Problem

A particle of mass m and charge −e is bound to a point nucleus of charge Ze.

(a) Find the radial momentum and the turning points of the classical relativistic motion.
(b) Evaluate the radial action and express the energy through it.
(c) Quantise the motion by Sommerfeld's whole-number rule.
(d) Derive the semiclassical rule that belongs to the Klein-Gordon equation, and apply it.
(e) Solve the Klein-Gordon equation for its bound states and compare with (d).
(f) Show that the levels of (c) are those of the Dirac equation.
(g) Compare the fine structure of the two spectra.
(h) Evaluate the shell n = 5 for a model of pionic nitrogen.

Premises and conventions

P1. The nucleus is a point charge fixed at the origin. The potential energy of the particle is V(r) = −Zαħc/r, where α = e²/(4πε₀ħc) is the fine-structure constant. It enters as the time component of a four-potential, that is, through the replacement of E by E − V. The vector potential is zero, and there is no other interaction and no radiation.

P2. In parts (a) to (g) the units are such that ħ = c = 1. Mass, energy, momentum and inverse length then share one unit, and actions and angular momenta are pure numbers. We write a = Zα, so that V = −a/r, and we take 0 < a < 1/2.

P3. The energy E includes the rest energy. Bound states are sought in the range −m < E < m, and we define κ = √(m² − E²), which is positive. The binding energy is m − E.

P4. A radial function u(r), meaning r times the radial factor of a wave function, is called admissible if ∫|u|² dr converges at infinity and ∫|u|²/r² dr converges at the origin. For u proportional to r^s at small r, the second condition means s > 1/2. For a Dirac spinor both radial functions must be admissible.

Solution

(a) Radial momentum and turning points

The classical energy is E = √(p² + m²) − a/r. The force is central and independent of time, so E and the angular momentum vector are conserved, and the orbit lies in a plane. In polar coordinates r, φ of that plane the momentum conjugate to φ is the magnitude L of the angular momentum, and p² = p_r² + L²/r². We consider orbits with L > a. Moving the potential to the left side and squaring gives

(E + a/r)² = m² + p_r² + L²/r².   (1)

Expand the square and collect the powers of 1/r:

p_r² = −κ² + 2aE/r − λ²/r²,   with λ = √(L² − a²).   (2)

The square of the potential has the same dependence on r as the centrifugal term and lowers its coefficient from L² to λ². The condition L > a keeps this coefficient positive, so p_r² turns negative at small r and the particle does not reach the nucleus.

For E ≤ 0 the right side of (2) is negative at every r, and no motion is possible. Hence E > 0. Then E + a/r is positive, so the squaring has introduced no spurious solution.

The turning points r₁ ≤ r₂ are the zeros of the quadratic

r²p_r² = −κ²r² + 2aEr − λ² = κ²(r − r₁)(r₂ − r).   (3)

Comparing coefficients gives their sum and product,

r₁ + r₂ = 2aE/κ²,   r₁r₂ = λ²/κ²,   (4)

and solving the quadratic gives

r₁ = [aE − √(a²E² − κ²λ²)]/κ²,   r₂ = [aE + √(a²E² − κ²λ²)]/κ².   (5)

Both are real and positive when aE ≥ κλ. Squaring this condition and using κ² = m² − E² and λ² + a² = L² turns it into E²L² ≥ m²λ². Bound orbits therefore fill the range mλ/L ≤ E < m. At its lower end the two turning points coincide, and the orbit is a circle of radius λ/κ.

(b) The radial action

The radial action is the integral of p_r over one period of the radial motion. On the way out p_r and dr are both positive and on the way back both are negative, so the two halves contribute equally. With (3),

J = ∮ p_r dr = 2κ ∫ √[(r − r₁)(r₂ − r)] dr/r,   from r₁ to r₂.   (6)

Put A = (r₁ + r₂)/2 and B = (r₂ − r₁)/2, so that A > B ≥ 0, and substitute r = A − B cos θ with θ running from 0 to π. Then (r − r₁)(r₂ − r) = B² sin²θ and dr = B sin θ dθ, so

J = 2κ ∫ B² sin²θ dθ/(A − B cos θ),   from 0 to π.

Since B² sin²θ = (A² − B² cos²θ) − (A² − B²), the integrand splits as

B² sin²θ/(A − B cos θ) = A + B cos θ − (A² − B²)/(A − B cos θ).

The first term integrates to πA and the second to zero. In the third put t = tan(θ/2), for which cos θ = (1 − t²)/(1 + t²) and dθ = 2 dt/(1 + t²), with t running from 0 to ∞:

∫ dθ/(A − B cos θ) = ∫ 2 dt/[(A − B) + (A + B)t²] = π/√(A² − B²).

Adding the three contributions gives J = 2πκ[A − √(A² − B²)]. By (4), A = aE/κ² and A² − B² = r₁r₂ = λ²/κ². The radial action is therefore

J = 2π[ZαE/√(m² − E²) − √(L² − (Zα)²)].   (7)

To express the energy through the action, define

N = aE/κ,   ν = J/(2π),

so that (7) reads N = ν + λ. As E rises from 0 to m, N rises monotonically from 0 to ∞, so each positive N belongs to one energy. Squaring the definition of N gives a²E² = N²(m² − E²), whose positive root is

E = m/√(1 + a²/N²),   with κ = ma/√(N² + a²).   (8)

Inserting N = ν + λ gives

E(ν, L) = m/√(1 + a²/[ν + √(L² − a²)]²).   (9)

Equation (9) is a classical result, valid for ν ≥ 0 and L > a. A quantisation rule selects the values of ν and L to be put into it.

(c) Sommerfeld's rule

The rule postulates that the action of each of the two coordinates of the plane orbit is a whole multiple of Planck's constant, which is 2π in our units. The angular action is ∮ L dφ = 2πL, so the rule reads

L = k,   J = 2πn_r,   with k = 1, 2, 3, … and n_r = 0, 1, 2, …   (10)

The value k = 0 is excluded by L > a, and every k ≥ 1 meets that condition by P2. The value n_r = 0 belongs to the circular orbit, for which the range of integration in (6) shrinks to a point. Putting ν = n_r and L = k into (9) gives the Sommerfeld formula

E_S = m/√(1 + a²/[n_r + √(k² − a²)]²).   (11)

(d) The semiclassical rule of the Klein-Gordon equation

For a particle of spin 0, a stationary state with time factor exp(−iEt) obeys, by P1, the Klein-Gordon equation

[∇² + (E + a/r)² − m²]ψ = 0.

Write ψ as u(r)/r times a spherical harmonic of degree l = 0, 1, 2, … The Laplacian then acts on u as d²/dr² − l(l + 1)/r². With primes for derivatives with respect to r, the radial equation is

u″ = [κ² − 2aE/r + (l(l + 1) − a²)/r²]u.   (12)

We use the WKB connection formulas in the following form. Let d²w/dx² + Q(x)w = 0 hold on the whole real line, with Q smooth, positive between two simple zeros x₁ < x₂ and negative outside them. In leading order, the solution that decays to the left continues between the zeros as Q^(−1/4) cos(Φ₁ − π/4), where Φ₁ is the integral of √Q from x₁ to x. The solution that decays to the right continues as Q^(−1/4) cos(Φ₂ − π/4), where Φ₂ is the integral of √Q from x to x₂.

A bound state decays on both sides, so these two expressions must be proportional. The argument of one cosine rises with x at the rate at which the other falls, and the cosines are proportional when the sum of their arguments is a whole multiple of π. This gives Φ₁ + Φ₂ − π/2 = πn_r, or

∫ √Q dx = π(n_r + 1/2),   from x₁ to x₂,   n_r = 0, 1, 2, …   (13)

Equation (12) is posed on the half-line r > 0 and is singular at its end, so it does not have the form just assumed. Langer's substitution

r = r₀ exp(x),   u = exp(x/2) w(x),

with an arbitrary length r₀, maps the half-line onto the whole line. We define the semiclassical approximation as the rule (13) applied in this variable x. From d/dr = (1/r) d/dx follows d²/dr² = (1/r²)(d²/dx² − d/dx). Acting on exp(x/2) w, the terms with the first derivative of w cancel, leaving

r²u″ = exp(x/2) [d²w/dx² − w/4].

Multiply (12) by r², insert this relation and divide by exp(x/2). The result is d²w/dx² + Qw = 0 with

Q = −κ²r² + 2aEr − [l(l + 1) + 1/4 − a²].

Because l(l + 1) + 1/4 = (l + 1/2)², comparison with (3) shows that Q is r²p_r² for a classical orbit with L = l + 1/2. By P2 this L exceeds a for every l. For aE > κλ the function Q has two simple zeros, at r₁ and r₂, and is negative outside them, as (13) requires. Since dx = dr/r,

∫ √Q dx = ∫ p_r dr = J/2,

with both integrals taken between the turning points. The rule (13) thus becomes

L = l + 1/2,   J = 2π(n_r + 1/2).   (14)

The two halves have separate origins. The one in J is the sum of the phases π/4 at the two turning points, and the one in L comes from the term −w/4 produced by the change of variable. By (7), the rule makes N − λ = n_r + 1/2 positive, so the condition aE > κλ is met. Putting (14) into (9) gives

E_KG = m/√(1 + a²/[n_r + 1/2 + √((l + 1/2)² − a²)]²).   (15)

(e) The bound states of the Klein-Gordon equation

We now solve (12) without the WKB step. The following lemma serves both here and in (f).

Lemma. Let s > 1/2 and N = aE/κ. The equation

u″ = [κ² − 2aE/r + s(s − 1)/r²]u   (16)

has a nonzero admissible solution if and only if N = s + q with q = 0, 1, 2, …

Proof. In the variable ρ = 2κr the equation reads

d²u/dρ² = [1/4 − N/ρ + s(s − 1)/ρ²]u.

The origin is a regular singular point with exponents s and 1 − s. The second is smaller than 1/2 and is excluded by P4. We therefore put u = ρ^s exp(−ρ/2) f(ρ), with f a power series and f(0) = 1. On substitution the terms in 1/ρ² and the constant terms cancel, and there remains Kummer's equation

ρ d²f/dρ² + (2s − ρ) df/dρ + (N − s)f = 0.

For f = Σ bᵢρⁱ, the coefficient of each power of ρ vanishes when

bᵢ₊₁ = bᵢ (i + s − N)/[(i + 1)(i + 2s)].

This is the series of the confluent hypergeometric function ₁F₁(s − N; 2s; ρ). If N − s is not one of 0, 1, 2, …, the series does not end, and the known asymptotic form of this function at large positive ρ is [Γ(2s)/Γ(s − N)] exp(ρ) ρ^(−s−N). Then u grows as exp(ρ/2) ρ^(−N) and is not admissible. If N − s = q is one of those numbers, the recursion gives zero for every coefficient beyond the one of index q. Then f is a polynomial of degree q, u decays exponentially, and u is admissible. This proves the lemma.

Equation (12) has the form (16) with s(s − 1) = l(l + 1) − a². Adding 1/4 to both sides gives (s − 1/2)² = (l + 1/2)² − a², and the root greater than 1/2 is

s = 1/2 + √((l + 1/2)² − a²).

With q renamed n_r, the lemma gives the eigenvalue condition

aE/κ = n_r + 1/2 + √((l + 1/2)² − a²).   (17)

The right side is positive, so every bound state has E > 0, and (8) applies. Condition (17) is the relation N = ν + λ with ν = n_r + 1/2 and L = l + 1/2, which is the semiclassical rule (14). The levels (15) are therefore the exact eigenvalues of the Klein-Gordon equation under P1 to P4, for every n_r and l.

(f) The bound states of the Dirac equation

For a particle of spin 1/2 and total angular momentum j, let G/r and iF/r be the radial factors of the upper and lower halves of the spinor. Define K = −(j + 1/2) if the upper half has orbital quantum number j − 1/2, and K = +(j + 1/2) if it has j + 1/2. In this convention the radial Dirac equations for the potential of P1 are

G′ = −(K/r)G + (m + E + a/r)F,
F′ = (K/r)F + (m − E − a/r)G.   (18)

Put k = |K| = j + 1/2, which takes the values 1, 2, 3, …, and λ = √(k² − a²). For the column y with entries G and F, the system is y′ = (M/r + C)y, where the matrices, listed row by row, are

M = [[−K, a], [−a, K]],   C = [[0, m + E], [m − E, 0]].

Multiplying them out gives three multiples of the unit matrix:

M² = λ²,   C² = κ²,   MC + CM = −2aE.   (19)

Differentiate the system once and eliminate y′ with the system itself:

y″ = [−M/r² + (M/r + C)²]y = [κ² − 2aE/r + (λ² − M)/r²]y.

The matrix M has zero trace and square λ², so its eigenvalues are +λ and −λ. Call its constant eigenvectors v₊ and v₋, and write y = y₊v₊ + y₋v₋. The second-order equation then separates. The function y₊ obeys (16) with coefficient λ(λ − 1) of 1/r², that is, with s = λ. The function y₋ obeys (16) with coefficient λ(λ + 1), that is, with s = λ + 1. Both values of s exceed 1/2, because k ≥ 1 and a < 1/2 give λ² > 3/4.

In a bound state at least one of the two functions is nonzero. By the lemma, N is then λ + q or λ + 1 + q, and both cases are contained in

aE/κ = n_r + √(k² − a²),   n_r = 0, 1, 2, …   (20)

It remains to show that each of these energies belongs to a solution of the first-order system (18). In the basis v₊, v₋ the last relation of (19) fixes the diagonal elements of C as −aE/λ and +aE/λ. The relation C² = κ² fixes the product of its off-diagonal elements β₁ and β₂ as

β₁β₂ = κ² − a²E²/λ² = κ²(1 − N²/λ²).

With the abbreviation U = λ/r − aE/λ, the system becomes

y₊′ − Uy₊ = β₁y₋,   y₋′ + Uy₋ = β₂y₊.   (21)

For n_r ≥ 1 we have N > λ, so β₁ is not zero. Take for y₊ the solution of the lemma with s = λ and q = n_r, and define y₋ by the first equation of (21). This y₋ decays exponentially, and at the origin its terms in r^(λ−1) cancel, so it is admissible. Since U′ + U² = λ(λ − 1)/r² − 2aE/r + a²E²/λ², equation (16) gives

β₁(y₋′ + Uy₋) = y₊″ − (U′ + U²)y₊ = (κ² − a²E²/λ²)y₊ = β₁β₂y₊.

The second equation of (21) is thus satisfied, and a bound state exists for either sign of K.

For n_r = 0 the lemma forces y₋ = 0, so y is proportional to r^λ exp(−κr) v₊. This solves the system if Cv₊ = −κv₊. The equation Mv₊ = λv₊ requires F/G = (λ + K)/a, while Cv₊ = −κv₊ requires F/G = −κ/(m + E), which is negative. Hence K = +k is ruled out. For K = −k, equation (8) with N = λ gives E = mλ/k and κ = ma/k, and both ratios equal −a/(k + λ). The state therefore exists for K = −k.

Condition (20) is the relation N = ν + λ with ν = n_r and L = k, which is the rule (10). The Sommerfeld formula (11) therefore gives the set of bound-state energies of the Dirac equation, with k standing for j + 1/2.

(g) Comparison of the two spectra

In both rules the sum n = ν + L is a positive whole number, the principal quantum number. It is n = n_r + k in (11) and n = n_r + l + 1 in (15). The two spectra are then values of one function of n and L:

E = m/√(1 + a²/(n − δ)²),   δ = L − √(L² − a²) = a²/[L + √(L² − a²)].   (22)

Within the shell n, the Sommerfeld-Dirac levels have L = 1, 2, …, n, and the Klein-Gordon levels have L = 1/2, 3/2, …, n − 1/2. Each shell thus holds n distinct energies in either theory.

The last form of δ shows that δ falls as L grows. Then N = n − δ rises, and by (8) so does E. The two sets of levels therefore alternate within a shell:

E_KG(l = 0) < E_S(k = 1) < E_KG(l = 1) < … < E_KG(l = n − 1) < E_S(k = n).   (23)

For the fine structure, expand in a at fixed n and L. From (22), δ = a²/(2L) + O(a⁴), so

1/N² = 1/n² + a²/(n³L) + O(a⁴).

The binomial series of (8) is E/m = 1 − a²/(2N²) + 3a⁴/(8N⁴) + O(a⁶). Inserting 1/N² and collecting powers gives

E = m − ma²/(2n²) − [ma⁴/(2n⁴)](n/L − 3/4) + O(a⁶).   (24)

The term in a² is the Bohr energy. It does not contain L and is common to both theories, which first differ in order a⁴.

Define the width Δ of a shell as its highest energy minus its lowest. To order a⁴, equation (24) makes it ma⁴/(2n³) times the difference between the largest and the smallest value of 1/L. That difference is 1 − 1/n for the Sommerfeld-Dirac levels and 2 − 2/(2n − 1) for the Klein-Gordon levels. To this order, therefore,

Δ_S = ma⁴(n − 1)/(2n⁴),   Δ_KG = 2ma⁴(n − 1)/[n³(2n − 1)],   (25)

and for n ≥ 2 their ratio is

Δ_KG/Δ_S = 4n/(2n − 1).   (26)

This ratio exceeds 2 in every such shell.

Result. Under P1 to P4, the single action (7) yields both spectra. With J = 2πn_r and L = k it gives the Sommerfeld levels (11), which are the Dirac eigenvalues for spin 1/2. With J = 2π(n_r + 1/2) and L = l + 1/2 it gives the levels (15), which are the Klein-Gordon eigenvalues for spin 0.

(h) The shell n = 5 of a model of pionic nitrogen

The model pion is a particle of spin 0 and charge −e with an assumed rest energy mc² = 140 MeV. It is bound to a fixed point nucleus with Z = 7, as in P1. All values below are those of this model. To restore the units, energies are measured in mc², lengths in ħ/(mc) = 1.409 fm, and actions in ħ.

The coupling is a = Zα = 0.051081, which is below 1/2 as P2 requires. For n = 5, the Bohr binding energy and the prefactor of the fine-structure term in (24) are

ε = mc²a²/(2n²) = 7306.086 eV,
η = mc²a⁴/(2n⁴) = 0.7626 eV.

In the tables, D = mc² − E − ε is the binding in excess of the Bohr value, calculated from the closed formulas (15) and (11). The last column is the value η(n/L − 3/4) that (24) gives for D. All energies are in eV.

Klein-Gordon levels of the model pion:

l   n_r   L      mc² − E     D        η(n/L − 3/4)
0   4     1/2    7313.164    7.078    7.054
1   3     3/2    7308.057    1.971    1.970
2   2     5/2    7307.039    0.953    0.953
3   1     7/2    7306.603    0.518    0.517
4   0     9/2    7306.361    0.275    0.275

Sommerfeld-Dirac levels for the same mass and charge:

k   n_r   L      mc² − E     D        η(n/L − 3/4)
1   4     1      7309.330    3.244    3.241
2   3     2      7307.421    1.335    1.334
3   2     3      7306.785    0.699    0.699
4   1     4      7306.467    0.381    0.381
5   0     5      7306.276    0.191    0.191

The levels alternate as (23) states, and in every row the last two columns agree within 1 percent.

A steep rise toward small L marks the curve of the excess binding D, drawn from (22) for continuous L at n = 5, a = 0.051081 and mc² = 140 MeV. Both spectra lie on this one curve, the Klein-Gordon levels at half-integer L and the Sommerfeld-Dirac levels at whole L. The level at L = 1/2 reaches D = 7.078 eV, against 3.244 eV at L = 1, and this makes the Klein-Gordon shell the wider of the two.

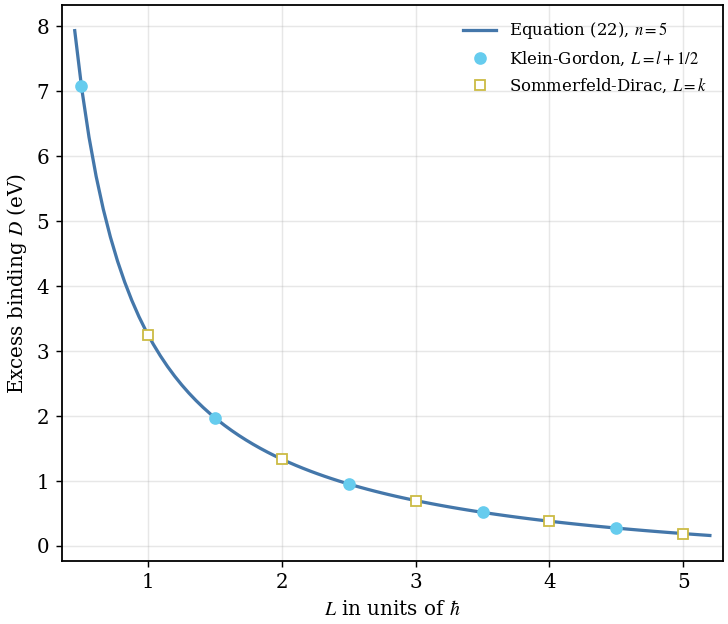

For the Klein-Gordon level l = 4, n_r = 0, equation (5) puts the turning points at r₁ = 389.1 fm and r₂ = 990.4 fm. Numerical integration of p_r from (1) between them, at the energy (15), gives J/(2πħ) = 0.5000, the value 1/2 required by (14).

The closed formulas give the widths of the shell as

Δ_KG = 6.803 eV,   Δ_S = 3.054 eV.

Their ratio is 2.228, within 1 percent of the value 20/9 from (26). The whole-number rule thus gives the n = 5 shell less than half the width that the Klein-Gordon equation gives it for the model pion, while the half-integer rule reproduces all five Klein-Gordon levels.